Kelvin thresholds for moisture uptake in low-k pores

Student: My film is plasma-damaged SiOCH with pores of radius 1.5 nm, and the humidity stays below saturation. Liquid condenses when the vapour reaches its saturation pressure. So the pores stay dry, and I have no moisture problem.

Lecturer: The saturation pressure p₀ belongs to a flat liquid surface. In your pores the surface is curved, and that moves the threshold. For a long, straight cylindrical pore I claim two results:

emptying: ln(pₑ/p₀) = −2γVₘ cos θ/(rRT)   (1)
filling: ln(p_f/p₀) = −γVₘ/(rRT)   (2)

Here γ is the liquid–vapour surface tension, Vₘ the molar volume of the liquid, R the gas constant and T the temperature. The contact angle θ is measured through the liquid. Result (2) is for a pore open at both ends whose wall is wetted, θ = 0, and already carries a liquid-like film.

Student: And r is the pore radius?

Lecturer: It is the core radius, the radius of the space left for liquid to fill. On a bare wall it equals the pore radius a. On a wall with a bound film of thickness t it is r = a − t.

Let us fix a model of your film. The pores are rigid cylinders, open at both ends, with a = 1.5 nm at T = 298 K. The damaged wall is hydrophilic: it holds a bound film of assumed thickness t = 0.3 nm that stays in place at every humidity we consider. Liquid beyond that film has bulk properties. This gives r = 1.20 nm. For the liquid I assume γ = 0.07 N/m, Vₘ = 18 cm³/mol and p₀ = 3000 Pa. The numbers we get belong to this model.

FIRST DERIVATION: FORCES AND CHEMICAL POTENTIALS

Student: Start with emptying. Why should a pore full of liquid care about its radius?

Lecturer: Because the meniscus puts the liquid under a different pressure from the vapour. Let the vapour pressure be p and the liquid pressure P. Balance the forces on the meniscus along the pore axis. The vapour pushes it towards the liquid with πr²p. The liquid pushes back with πr²P. The wall holds the rim, of length 2πr, and the axial part of that pull is 2πrγ cos θ, directed towards the vapour when θ is acute. Hence

πr²p = πr²P + 2πrγ cos θ,
P = p − 2γ cos θ/r.   (3)

Student: That is mechanics. Where does the humidity come in?

Lecturer: Through the chemical potential μ. At constant temperature, dμ equals the molar volume times the change of pressure. Start both phases at p₀, where they coexist across a flat surface with a common value μ₀. For an incompressible liquid,

μ(liquid) = μ₀ + Vₘ(P − p₀).

For an ideal vapour the molar volume is RT/p, and integration from p₀ to p gives

μ(vapour) = μ₀ + RT ln(p/p₀).

Equilibrium makes the two equal. With (3) inserted,

RT ln(p/p₀) = −2γVₘ cos θ/r + Vₘ(p − p₀).   (4)

Student: Your result (1) has no second term.

Lecturer: Then let us bound it. For p between zero and 2p₀, its magnitude is at most Vₘp₀. Dividing by RT, it changes ln(p/p₀) by at most Vₘp₀/(RT) = 2.18 × 10⁻⁵ in our model. I drop it, and (4) becomes (1).

Student: You have shown that a meniscus can sit still at pₑ. You have not shown that the pore empties there.

Lecturer: Take θ = 0 and lower the humidity from saturation. At p₀ the meniscus at the mouth of the full pore is flat. As p falls, equilibrium requires a larger pressure difference, so the meniscus curves inwards while its rim stays anchored at the mouth. A spherical cap on a rim of radius r has a radius of curvature of at least r, and the hemisphere reaches that limit. Its pressure difference is 2γ/r, which is the value in (3) for θ = 0. Below pₑ no cap can supply the difference required. The liquid then has a higher chemical potential than the vapour, evaporates, and the meniscus retreats through the pore.

Student: What is the liquid pressure at that point?

Lecturer: From (3), P = −117 MPa. It is negative, so the liquid is under tension. This derivation therefore assumes that the liquid stays in one piece, without bubbles forming inside it.

Student: Fine. Now run the film backwards. Raise the humidity and the pore fills at the same pₑ.

Lecturer: Which meniscus would advance?

Student: The one in the... there isn't one. The pore is open at both ends and has just a film on its wall.

Lecturer: Right. The free surface is now a cylinder around the vapour. Cut a length L of it with a plane through the axis and balance the forces on one half. The pressure difference acts on the projected area 2rL. The surface tension pulls along two edges, each of length L:

(p − P)·2rL = 2γL,
P = p − γ/r.   (5)

A cylinder curves in one direction, and a hemisphere curves in two. That is why (5) has half the pressure difference of (3) at θ = 0. Put (5) into the same equality of chemical potentials, drop the same bounded term, and you obtain (2).

Student: Again you have an equilibrium. Why does it mean filling?

Lecturer: Let the film thicken until its surface has radius s, with s smaller than r. Its equilibrium pressure p(s) obeys

ln[p(s)/p₀] = −γVₘ/(sRT),

which falls as s shrinks. Suppose the actual pressure is slightly above p_f. Vapour condenses, s shrinks, and the equilibrium pressure drops further below the actual one. The imbalance grows, and the film runs on until the core closes. Suppose instead that the pressure is below p_f. Then a sufficiently thin, even extra layer evaporates, and the bound film remains.

Student: And if my pore is closed at one end?

Lecturer: Let the closed end be a hemisphere lined with the same bound film, leaving a free surface of radius r. That surface already has the curvature of the meniscus in (3) at θ = 0. It starts to advance when p rises above pₑ, so such a pore fills and empties at the same pressure.

SECOND DERIVATION: COUNTING THE GRAND POTENTIAL

Student: I am not happy with a pressure of that size in a pore this narrow. Can you do it without the pressure in the stretched liquid?

Lecturer: Yes. Forget forces and count work. The pore exchanges molecules with a vapour reservoir at fixed temperature and chemical potential. Under these conditions a spontaneous change lowers the grand potential Ω = F − μN, where F is the Helmholtz free energy and N the amount of substance in moles.

First, what does a unit volume of liquid cost, leaving surfaces aside? Make it reversibly from the reservoir. Compress the ideal vapour in steady flow from p to p₀, at a cost of RT ln(p₀/p) per mole. Condense it at p₀ across a flat surface, at no cost. Then pass the liquid from p₀ to surroundings at p, at a cost of Vₘ(p − p₀) per mole. This last piece is the term we have bounded, and I drop it again. The cost per unit volume is

g = (RT/Vₘ) ln(p₀/p).   (6)

Below saturation g is positive, so the volume of liquid counts against condensation.

Student: Then something else has to pay for it.

Lecturer: The wall pays. Let a meniscus of fixed shape advance by dz. Its own area does not change. A strip of wall of area 2πr dz goes from dry to wet. Young's equation for a smooth, uniform, rigid wall says that the dry surface energy minus the wet one equals γ cos θ per unit area. The added liquid has volume πr² dz, whatever the shape of the meniscus. So

dΩ = (−2πrγ cos θ + πr²g) dz.   (7)

The bracket vanishes at g = 2γ cos θ/r. With (6), that is result (1). At lower humidity g is larger, the bracket is positive, and retreat lowers Ω: the pore empties.

Student: Does (7) still work with the bound film on the wall? Nothing dry is being wetted.

Lecturer: The film is liquid-like, so its boundary with the liquid costs nothing. When liquid covers it, a film–vapour surface of energy γ per unit area disappears. That is (7) with cos θ = 1.

Student: Now filling. By your own rule the pore should fill as soon as the full state has the lower Ω.

Lecturer: It would, if every step on the way went downhill. Let the film grow evenly until its surface has radius s. Per unit length, relative to the pore with its bound film alone,

Ω(s)/L = 2πγ(s − r) + π(r² − s²)g.   (8)

The first term is the surface area lost, and the second is the liquid volume gained. The closed core has s = 0, and its value is −2πγr + πr²g. It vanishes at g = 2γ/r, which is pₑ again. So at pₑ the full and the film-lined pore have equal Ω per unit length.

Now take the slope:

(1/L) dΩ/ds = 2πγ − 2πsg.   (9)

It vanishes at s* = γ/g. The second derivative is −2πg, so s* is a maximum. For g between γ/r and 2γ/r, this maximum lies between s = r/2 and s = r. The full pore has the lower Ω, but a barrier separates it from the film. As the humidity rises, g falls and s* moves towards r. The barrier disappears when s* = r, that is, at g = γ/r. With (6), that is result (2).

Student: You let the film grow evenly. A real film can grow a bulge. Why should the bulge respect your barrier?

Lecturer: Test it. Let the extra thickness be h(z), nowhere negative because the bound film does not thin, and the same all around the pore. A sloping surface has more area than a straight one, by a factor √(1 + h′²), which is at least 1. Replacing this factor by 1 gives a lower bound:

Ω ≥ ∫ πgh[2(r − γ/g) − h] dz.   (10)

Below p_f we have r > γ/g. Every bulge with h smaller than 2(r − γ/g) therefore raises Ω. The film withstands small bulges up to p_f, and there the protected thickness shrinks to zero.

Student: A thermal fluctuation could make a large bulge.

Lecturer: It could, and then the pore would fill before p_f. Result (2) assumes that no such jump over the barrier takes place. With jumps allowed, filling can occur between pₑ and p_f.

Student: Why is there no cos θ in (2)? A wall with an acute contact angle also likes liquid.

Lecturer: Put an even layer on a bare wall of radius a and let its thickness go to zero. You have created a liquid–vapour surface and gained γ cos θ per unit area from the wall. The cost per unit length tends to 2πaγ(1 − cos θ). For θ > 0 it stays positive at every humidity, so an even layer cannot start without a barrier. Replacing γ by γ cos θ in (2) would miss this cost. The condition θ = 0 removes it.

Student: Then what about an undamaged, hydrophobic wall, with θ above a right angle?

Lecturer: Count Ω for a liquid body of any shape in a bare pore. Let it have volume V, free surface A and wetted wall area B:

Ω = γA − γB cos θ + gV.   (11)

Below saturation g is positive, and for an obtuse θ the wall term is positive too. Every term then counts against the liquid. The empty pore has the lowest Ω, so no condensation occurs below saturation. For an assumed θ = 100° in a bare pore of the same radius a, (1) puts the threshold at pₑ/p₀ = 1.12, above saturation.

THE MODEL FILM IN NUMBERS

Student: Give me the humidities for the damaged film.

Lecturer: Collect the constants in one length,

λ = 2γVₘ/(RT) = 1.02 nm.

With θ = 0 and r = 1.20 nm:

emptying: pₑ/p₀ = exp(−λ/r) = 0.428
filling: p_f/p₀ = exp[−λ/(2r)] = 0.655

The first ratio is the square of the second. When the core fills, it adds a fraction r²/a² = 0.640 of the pore volume as liquid.

Student: I store my wafers at a relative humidity p/p₀ of 0.5. Are the pores full or not?

Lecturer: What happened to them before?

Student: Why should that matter?

Lecturer: Because 0.5 lies between the two thresholds. A pore that arrives dry, with its bound film alone, stays unfilled. A pore that was filled at higher humidity stays full. To empty it, you have to go below pₑ.

Student: What if I had used the pore radius in (1) instead of the core radius?

Lecturer: You would have found an emptying threshold of 0.508. That lies above your storage humidity, so you would have declared the filled pores empty. In the model they are still full.

Student: Can I turn it round and ask which pores are at risk at this humidity?

Lecturer: Solve (1) and (2) for r at θ = 0. Film-lined open pores that arrive dry fill if their core radius is below λ/[2 ln(p₀/p)] = 0.734 nm. Pores that arrive full stay full if their core radius is below λ/ln(p₀/p) = 1.47 nm. Add t to each to get the pore radius. Your core radius lies between the two limits.

At which humidities does the history of a pore decide whether it holds liquid? The plot shows both thresholds against the core radius for open pores with θ = 0, at T = 298 K with γ = 0.07 N/m and Vₘ = 18 cm³/mol. Between the curves a dry pore stays unfilled and a full one stays full, and the lines for your core radius and storage humidity cross in that region.

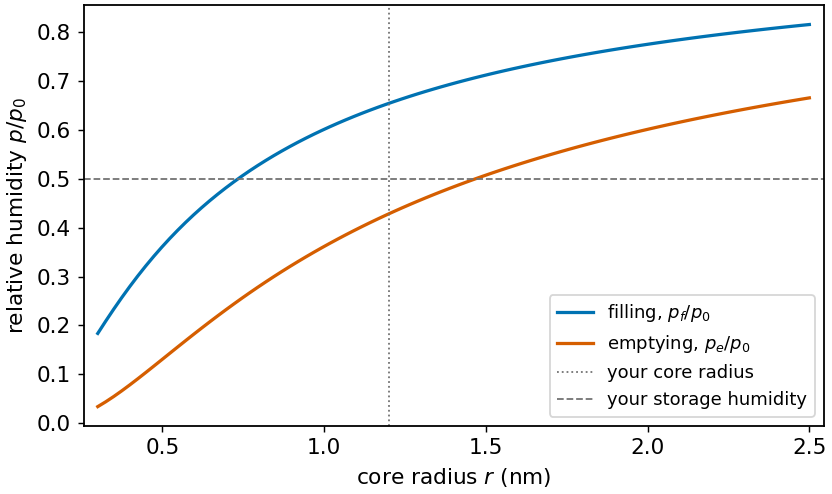

WHAT EACH ROUTE ASSUMES

Student: Both routes end at the same formulas. Did you hide the same assumptions in both?

Lecturer: Some are shared. Both take a long, straight, rigid cylinder at uniform temperature, an ideal vapour and an incompressible liquid. Both use a sharp surface whose tension does not depend on its curvature. Both drop the term bounded by Vₘp₀/(RT). For (2), both also take a wetted wall with a bound film of fixed thickness, and no thermal jump over the barrier.

Student: And what belongs to the first route alone?

Lecturer: It assumes that the liquid in the pore has a well-defined pressure, that forces balance on its surface, and that the liquid survives tension without forming bubbles. The contact angle enters as a geometric angle at the rim, so the route needs no surface energies of the wall. Its filling argument follows an even film.

Student: And the second?

Lecturer: It assumes that surface energies per unit area can be added to a bulk cost per unit volume, and that Young's equation links the wall energies to θ. It needs neither a force balance nor the pressure of the stretched liquid. In return it compares whole states: it shows which state has the lower Ω, where the barrier lies, and that small axisymmetric bulges do not remove it.

Student: So my mistake was to ask whether the air is saturated.

Lecturer: Ask instead for the core radius, the contact angle and the humidity history. In the model, with pores open at both ends, those three decide whether your pores hold liquid.